\section{Energy diffusion and weak-friction escape in a two-term model}

\subsection{Orbit averaging}

A classical particle of mass $M$ moves in a well $U(x)$ with minimum $U=0$, small-oscillation angular frequency $\omega_0$ and escape energy $E_b$. It feels a friction force $-\gamma p$ and the accompanying white noise of a bath at temperature $T$, with $\beta=1/k_BT$. Its phase-space density obeys the Klein--Kramers equation
\begin{equation}
\frac{\partial\rho}{\partial t}=-\frac{p}{M}\frac{\partial\rho}{\partial x}+U'(x)\frac{\partial\rho}{\partial p}
+\gamma\frac{\partial}{\partial p}\Bigl(p\rho+Mk_BT\frac{\partial\rho}{\partial p}\Bigr).
\label{eq:kk}
\end{equation}
The action $I$ is the area enclosed by the undamped orbit of energy $E$, with no factor $1/2\pi$, and its derivative is the period:
\begin{equation}
I(E)=\oint p\,dx,\qquad \frac{dI}{dE}=\frac{2\pi}{\omega(I)},\qquad I_b=I(E_b).
\label{eq:action}
\end{equation}
Friction does the work $-\gamma p\,dx$, so to first order in $\gamma$ it removes the energy $\gamma I$ in one revolution. The premises of weak friction are
\begin{equation}
\gamma\ll\omega_0,\qquad \delta\equiv\beta\gamma I_b\ll1,
\label{eq:premises}
\end{equation}
and $\rho$ is taken to be constant along each orbit, $\rho=P(I,t)$. Neighbouring orbits enclose the area $dI$ between them, so $P\,dI$ is a probability.

Integrate Eq.~\eqref{eq:kk} over the interior of one orbit. The Hamiltonian terms carry nothing across it. On functions of the energy $\partial_p=(p/M)\,\partial_E$, so the last term describes a current $-\gamma p\,(P+k_BT\,\partial_EP)$ along the $p$ axis. Its integral over $x$ around the orbit is the outward flux
\begin{equation}
J=-\gamma I\Bigl(P+k_BT\frac{\partial P}{\partial E}\Bigr).
\label{eq:flux}
\end{equation}
Conservation of probability, $\partial_tP=-\partial_IJ$, together with Eq.~\eqref{eq:action} gives the energy diffusion equation
\begin{equation}
\frac{\partial P}{\partial t}=\gamma\frac{\partial}{\partial I}\Bigl[I\Bigl(1+\frac{2\pi k_BT}{\omega(I)}\frac{\partial}{\partial I}\Bigr)P\Bigr].
\label{eq:ede}
\end{equation}

\subsection{The general rate}

Introduce the scaled variables
\begin{equation}
u=\beta E,\qquad b=\beta E_b,\qquad j(u)=\frac{\beta\omega_0I}{2\pi},
\end{equation}
for which $j(0)=0$ and $j'(u)=\omega_0/\omega$. A particle that reaches $E_b$ is removed, so $P=0$ there, and particles are fed in at the bottom of the well at a constant rate $J$. The mean lifetime $\tau$ is the steady population divided by $J$, and the rate is defined as $k=1/\tau$. Equation~\eqref{eq:flux} reads $J=-\gamma Ie^{-u}\partial_u(e^uP)$, with the solution
\begin{equation}
P(u)=\frac{J\beta\omega_0}{2\pi\gamma}\,e^{-u}\int_u^b\frac{e^v}{j(v)}\,dv .
\label{eq:steady}
\end{equation}
Integrating over $I$ and exchanging the order of the two integrations gives
\begin{equation}
\gamma\tau=\int_0^b\frac{e^vZ(v)}{j(v)}\,dv,\qquad Z(v)=\int_0^vj'(u)\,e^{-u}\,du .
\label{eq:tau}
\end{equation}

Let $b\to\infty$ at a fixed shape of the well, with Eq.~\eqref{eq:premises} maintained. The outer integral is then dominated by $b-v$ of order one, where $j(v)/j(b)\to1$. The inner integral is dominated by $u$ of order one, where $j'\to1$, so $Z\to1$. Hence $\gamma\tau\to e^b/j(b)$, and $k$ approaches Kramers' weak-friction rate
\begin{equation}
k_K=\gamma\beta I_b\,\frac{\omega_0}{2\pi}\,e^{-\beta E_b}.
\label{eq:kramers}
\end{equation}
This is $\delta$ times the harmonic transition-state rate $(\omega_0/2\pi)e^{-\beta E_b}$.

The action $I_b$ follows from Eq.~\eqref{eq:action} with $p=\sqrt{2M(E_b-U)}$. Write $y=x/a$, with $a$ a length, and $I_*=2a\sqrt{2ME_b}$. The cubic well $U=E_b(3y^2-2y^3)$ has $M\omega_0^2a^2=6E_b$. The quartic double well $U=E_b(1-y^2)^2$ has $M\omega_b^2a^2=4E_b$, where $M\omega_b^2=-U''$ at the barrier top. The cosine well $U=E_b\sin^2(y/2)$ has $M\omega_0^2a^2=E_b/2$. In this order,
\begin{align}
I_b&=I_*\int_{-1/2}^{1}(1-y)\sqrt{1+2y}\,dy=\frac{36E_b}{5\omega_0},\label{eq:cubic}\\
I_b&=I_*\int_0^{\sqrt2}y\sqrt{2-y^2}\,dy=\frac{16E_b}{3\omega_b},\\
I_b&=I_*\int_{-\pi}^{\pi}\cos\frac y2\,dy=\frac{8E_b}{\omega_0}.
\end{align}
The quartic value belongs to one of the two wells, and the cosine orbit runs between two adjacent maxima.

In a double well a particle that reaches $E_b$ can return to its starting well, and the absorbing condition is replaced. Let both wells be deep compared with $k_BT$, with actions $I_1$ and $I_2$ at the barrier energy, and let $\omega_0$ and the zero of energy refer to well 1. The orbits of the two wells and those above the barrier meet at $E_b$, where $f=e^{\beta E}P$ is taken to be continuous and flux is conserved. The orbits above the barrier have no sink and carry no steady flux, so the same $J$ climbs in well 1 and descends in well 2. By Eq.~\eqref{eq:flux} and the dominance of energies near $E_b$, $f$ falls by $Je^{\beta E_b}/\gamma I_1$ in the first well and by $Je^{\beta E_b}/\gamma I_2$ in the second. With $f=0$ deep in well 2, the sum of the two drops is the value $f_1$ deep in well 1, whose population is $2\pi f_1/\beta\omega_0$. The forward rate is therefore
\begin{equation}
k_{1\to2}=\gamma\beta\,\frac{I_1I_2}{I_1+I_2}\,\frac{\omega_0}{2\pi}\,e^{-\beta E_b},
\end{equation}
which is Eq.~\eqref{eq:kramers} with $I_b$ replaced by $I_1I_2/(I_1+I_2)$.

\subsection{The two-term model}

At given $E_b$ the well enters Eq.~\eqref{eq:kramers} through two numbers: the initial slope $2\pi/\omega_0$ of $I(E)$ and its end value $I_b$. The polynomial of lowest degree that vanishes at $E=0$ and leaves both free is
\begin{equation}
I(E)=\frac{2\pi E}{\omega_0}\Bigl(1+c\,\frac{E}{E_b}\Bigr),\qquad c=\frac{\omega_0I_b}{2\pi E_b}-1 .
\label{eq:model}
\end{equation}
The model consists of Eq.~\eqref{eq:ede} with this action, $c\ge0$, and absorption at $E_b$.

Equation~\eqref{eq:model} is the action of a definite potential. If $W(U)$ is the distance between the two turning points at height $U$, then $I=2\int_0^E\sqrt{2M(E-U)}\,dW(U)$. Each power of $U$ in $W$ gives an Euler beta integral, so that
\begin{equation}
\begin{split}
W(U)&=\frac{2}{\omega_0}\sqrt{\frac{2U}{M}}\sum_{n\ge0}w_n\Bigl(\frac{U}{E_b}\Bigr)^n\quad\text{implies}\\
I(E)&=\frac{2\pi E}{\omega_0}\sum_{n\ge0}w_n\frac{(3/2)_n}{(2)_n}\Bigl(\frac{E}{E_b}\Bigr)^n,
\end{split}
\label{eq:width}
\end{equation}
where $(z)_n=z(z+1)\cdots(z+n-1)$ and $(z)_0=1$. The model is thus the symmetric well with two nonzero coefficients, $w_0=1$ and $w_1=4c/3$. For $c=0$ it is a harmonic oscillator cut off at $E_b$.

Take $c>0$ and put $\kappa=c/b$, so that $j=u+\kappa u^2$. The partial fractions $1/j=1/u-1/(u+1/\kappa)$ show that $e^u/j$ has the antiderivative
\begin{equation}
G(u)=\operatorname{Ei}(u)-e^{-1/\kappa}\operatorname{Ei}(u+1/\kappa),
\end{equation}
with $\operatorname{Ei}$ the exponential integral. The steady distribution \eqref{eq:steady} becomes
\begin{equation}
P(u)=\frac{J\beta\omega_0}{2\pi\gamma}\,e^{-u}\,[G(b)-G(u)],
\end{equation}
a Boltzmann factor multiplied by a function that falls to zero at the absorbing edge. The inner integral of Eq.~\eqref{eq:tau} is elementary:
\begin{equation}
e^vZ(v)=(1+2\kappa)(e^v-1)-2\kappa v .
\end{equation}
For the outer integral use the same partial fractions and $\int_0^b(e^v-1)\,dv/v=\operatorname{Ei}(b)-\ln b-\gamma_{\mathrm E}$, where $\gamma_{\mathrm E}$ is Euler's constant. The term $-2\kappa v$ contributes $-2\ln(1+c)$, and the lifetime at any barrier height is
\begin{equation}
\begin{split}
\gamma\tau={}&(1+2\kappa)\bigl[G(b)+e^{-1/\kappa}\operatorname{Ei}(1/\kappa)-\ln b-\gamma_{\mathrm E}\bigr]\\
&-(1-2\kappa)\ln(1+c).
\end{split}
\label{eq:closed}
\end{equation}
In the harmonic limit $c\to0$ it reduces to
\begin{equation}
\gamma\tau=\operatorname{Ei}(b)-\ln b-\gamma_{\mathrm E}.
\label{eq:harm}
\end{equation}

To compare with Eq.~\eqref{eq:kramers}, let $b\to\infty$ at fixed $c$. The expansion $\operatorname{Ei}(z)=e^z[z^{-1}+z^{-2}+O(z^{-3})]$, applied at $z=b$ and at $z=b+1/\kappa=b(1+c)/c$, gives
\begin{equation}
G(b)=\frac{e^b}{(1+c)\,b}\Bigl[1+\frac{1+2c}{(1+c)\,b}+O(b^{-2})\Bigr].
\end{equation}
The other terms in the bracket of Eq.~\eqref{eq:closed} grow no faster than $\ln b$. Therefore
\begin{equation}
k=\gamma(1+c)\,b\,e^{-b}\Bigl[1-\frac{A}{b}+O(b^{-2})\Bigr],\qquad A=2c+\frac{1+2c}{1+c}.
\label{eq:expansion}
\end{equation}
Since $(1+c)b=\beta I_b\omega_0/2\pi$, the factor in front of the bracket is $k_K$. The model reproduces the general formula, prefactor included, and supplies its own first correction. The part $2c$ of $A$ comes from $Z\to1+2\kappa$, the population of a well that is wider than the harmonic one. The remainder equals $b\,j'(b)/j(b)$ and comes from the decrease of the action below $E_b$. Both parts are positive and lower the rate.

\subsection{Comparison with the cubic well}

By Eq.~\eqref{eq:cubic}, the model has the same $\omega_0$, $E_b$ and $I_b$ as the cubic well when
\begin{equation}
c=\frac{18}{5\pi}-1=0.146,\qquad A=1.42.
\end{equation}
The full action of the cubic well follows from Eq.~\eqref{eq:width}. The substitution $y=\tfrac12+\cos\theta$ turns the potential into $U=E_b\sin^2(3\theta/2)$. The turning points at $U=E_b\sin^2\chi$, with $0\le\chi\le\pi/2$, lie at $\theta=2\pi/3\pm2\chi/3$. In terms of the Gauss hypergeometric function their distance is
\begin{equation}
W=\sqrt3\,a\sin\frac{2\chi}{3}=\frac{2a}{\sqrt3}\sin\chi\;{}_2F_1\bigl(\tfrac16,\tfrac56;\tfrac32;\sin^2\chi\bigr).
\end{equation}
Equation~\eqref{eq:width} replaces the lower parameter $3/2$ by 2. Differentiating the resulting series term by term and inserting it in $Z$ gives
\begin{equation}
\begin{split}
j(u)&=u\;{}_2F_1\bigl(\tfrac16,\tfrac56;2;u/b\bigr),\\
Z(v)&=\sum_{n\ge0}\frac{(1/6)_n(5/6)_n}{(n!)^2\,b^n}\int_0^vu^ne^{-u}\,du .
\end{split}
\label{eq:hyper}
\end{equation}
Gauss's summation theorem gives $j(b)=18b/5\pi$, in agreement with Eq.~\eqref{eq:cubic}.

Table~\ref{tab:rates} lists the three rates in units of the $k_K$ of the cubic well. The last column is the quadrature of Eq.~\eqref{eq:tau} with Eq.~\eqref{eq:hyper}, the series for $Z$ being summed through $n=10$. At $v=b=10$ the omitted terms make up a fraction 1 × 10⁻⁵ of $Z$.

\begin{table}[h]
\centering
\caption{The ratio $k/k_K$, with $k_K$ evaluated for $I_b=36E_b/5\omega_0$.}
\label{tab:rates}
\begin{tabular}{cccc}
\hline
$b$ & harmonic, Eq.~\eqref{eq:harm} & two-term, Eq.~\eqref{eq:closed} & cubic well\\
\hline
10 & 0.772 & 0.847 & 0.842\\
20 & 0.826 & 0.927 & 0.922\\
40 & 0.850 & 0.964 & 0.959\\
$\infty$ & 0.873 & 1 & 1\\
\hline
\end{tabular}
\end{table}

The harmonic column tends to $1/(1+c)=5\pi/18$, because a single term cannot match both $\omega_0$ and $I_b$. The two-term and cubic columns rise towards 1 and differ by less than 1 percent in each row.

The barrier height $b$ varies continuously in the figure, which shows the three ratios $k/k_K$ together with the first correction $1-A/b$ of Eq.~\eqref{eq:expansion}, the two-term model having the fixed value $c=0.146$. The two-term curve follows that of the cubic well closely even where both lie well below 1, and at high barriers it approaches 1 as $1-A/b$. The harmonic curve stays below its own limit $5\pi/18$.

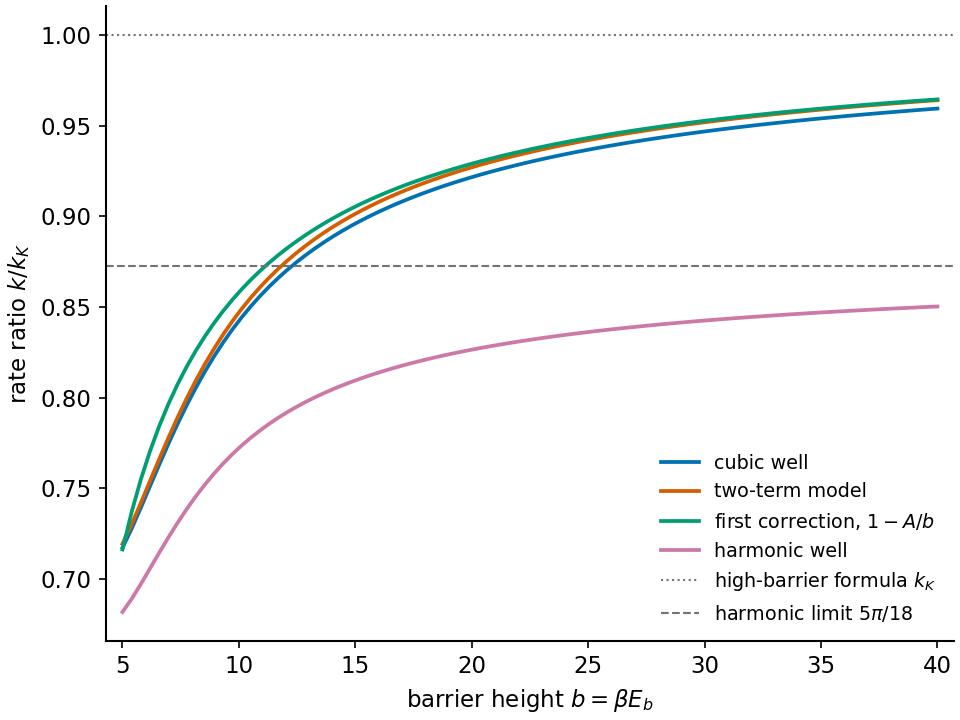

\subsection{A high-$Q$ junction near its critical current}

Describe a model Al tunnel junction by a critical current $i_c$, a parallel capacitance $C$ and a frequency-independent parallel resistance $R$ at temperature $T$. With $\phi_0=\hbar/2q_e$, where $q_e$ is the elementary charge, its phase $\varphi$ at bias current $\eta i_c$ is taken to obey the classical equation
\begin{equation}
C\phi_0\ddot\varphi+\frac{\phi_0}{R}\dot\varphi+i_c\sin\varphi=\eta i_c+i_N(t),
\end{equation}
where $i_N$ is the Johnson noise current of $R$. Multiplication by $\phi_0$ identifies $M=C\phi_0^2$, $\gamma=1/RC$ and, up to a constant, $U=-E_J(\cos\varphi+\eta\varphi)$ with $E_J=\phi_0i_c$.

For $0<1-\eta\ll1$ put $\varphi=\pi/2+z$ and keep terms through $z^3$. The potential becomes $E_J[(1-\eta)z-z^3/6]$ plus a constant, with a minimum at $-z_0$ and a maximum at $z_0=\sqrt{2(1-\eta)}$. This is the cubic well with $a=2z_0$ and
\begin{equation}
E_b=\tfrac23E_Jz_0^3,\qquad \omega_0^2=\frac{E_Jz_0}{M}.
\end{equation}
With the quality factor $Q=\omega_0RC$, Eqs.~\eqref{eq:premises}, \eqref{eq:kramers} and \eqref{eq:cubic} give
\begin{equation}
\delta=\frac{36\,b}{5Q},\qquad k_K=\frac{18}{5\pi}\,\frac{b\,e^{-b}}{RC}.
\end{equation}
Weak friction thus requires $Q\gg36b/5$. The frequency $\omega_0$ cancels from the rate, and at fixed $i_c$, $\eta$ and $T$ the rate is proportional to $1/RC$.

Take the assumed model parameters $i_c=10$~$\mu$A, $C=500$~pF and $R=1000$~$\Omega$, at $\eta=0.96$ and $T=0.3$~K. Then $E_b/k_B=3.60$~K, $b=12.0$, $\omega_0/2\pi=660$~MHz and $Q=2073$. The small parameters of the classical and weak-friction premises are $\beta\hbar\omega_0=0.106$ and $\delta=0.0416$.

The general formula \eqref{eq:kramers} gives $k_K=171$~s$^{-1}$. The closed form \eqref{eq:closed} gives $k=149.7$~s$^{-1}$, and the quadrature for the cubic well gives $k=148.8$~s$^{-1}$, a mean lifetime of 6.72~ms. For this model junction the high-barrier formula exceeds the rate of the energy diffusion equation by 15 percent, while the two-term model reproduces that rate to within 1 percent.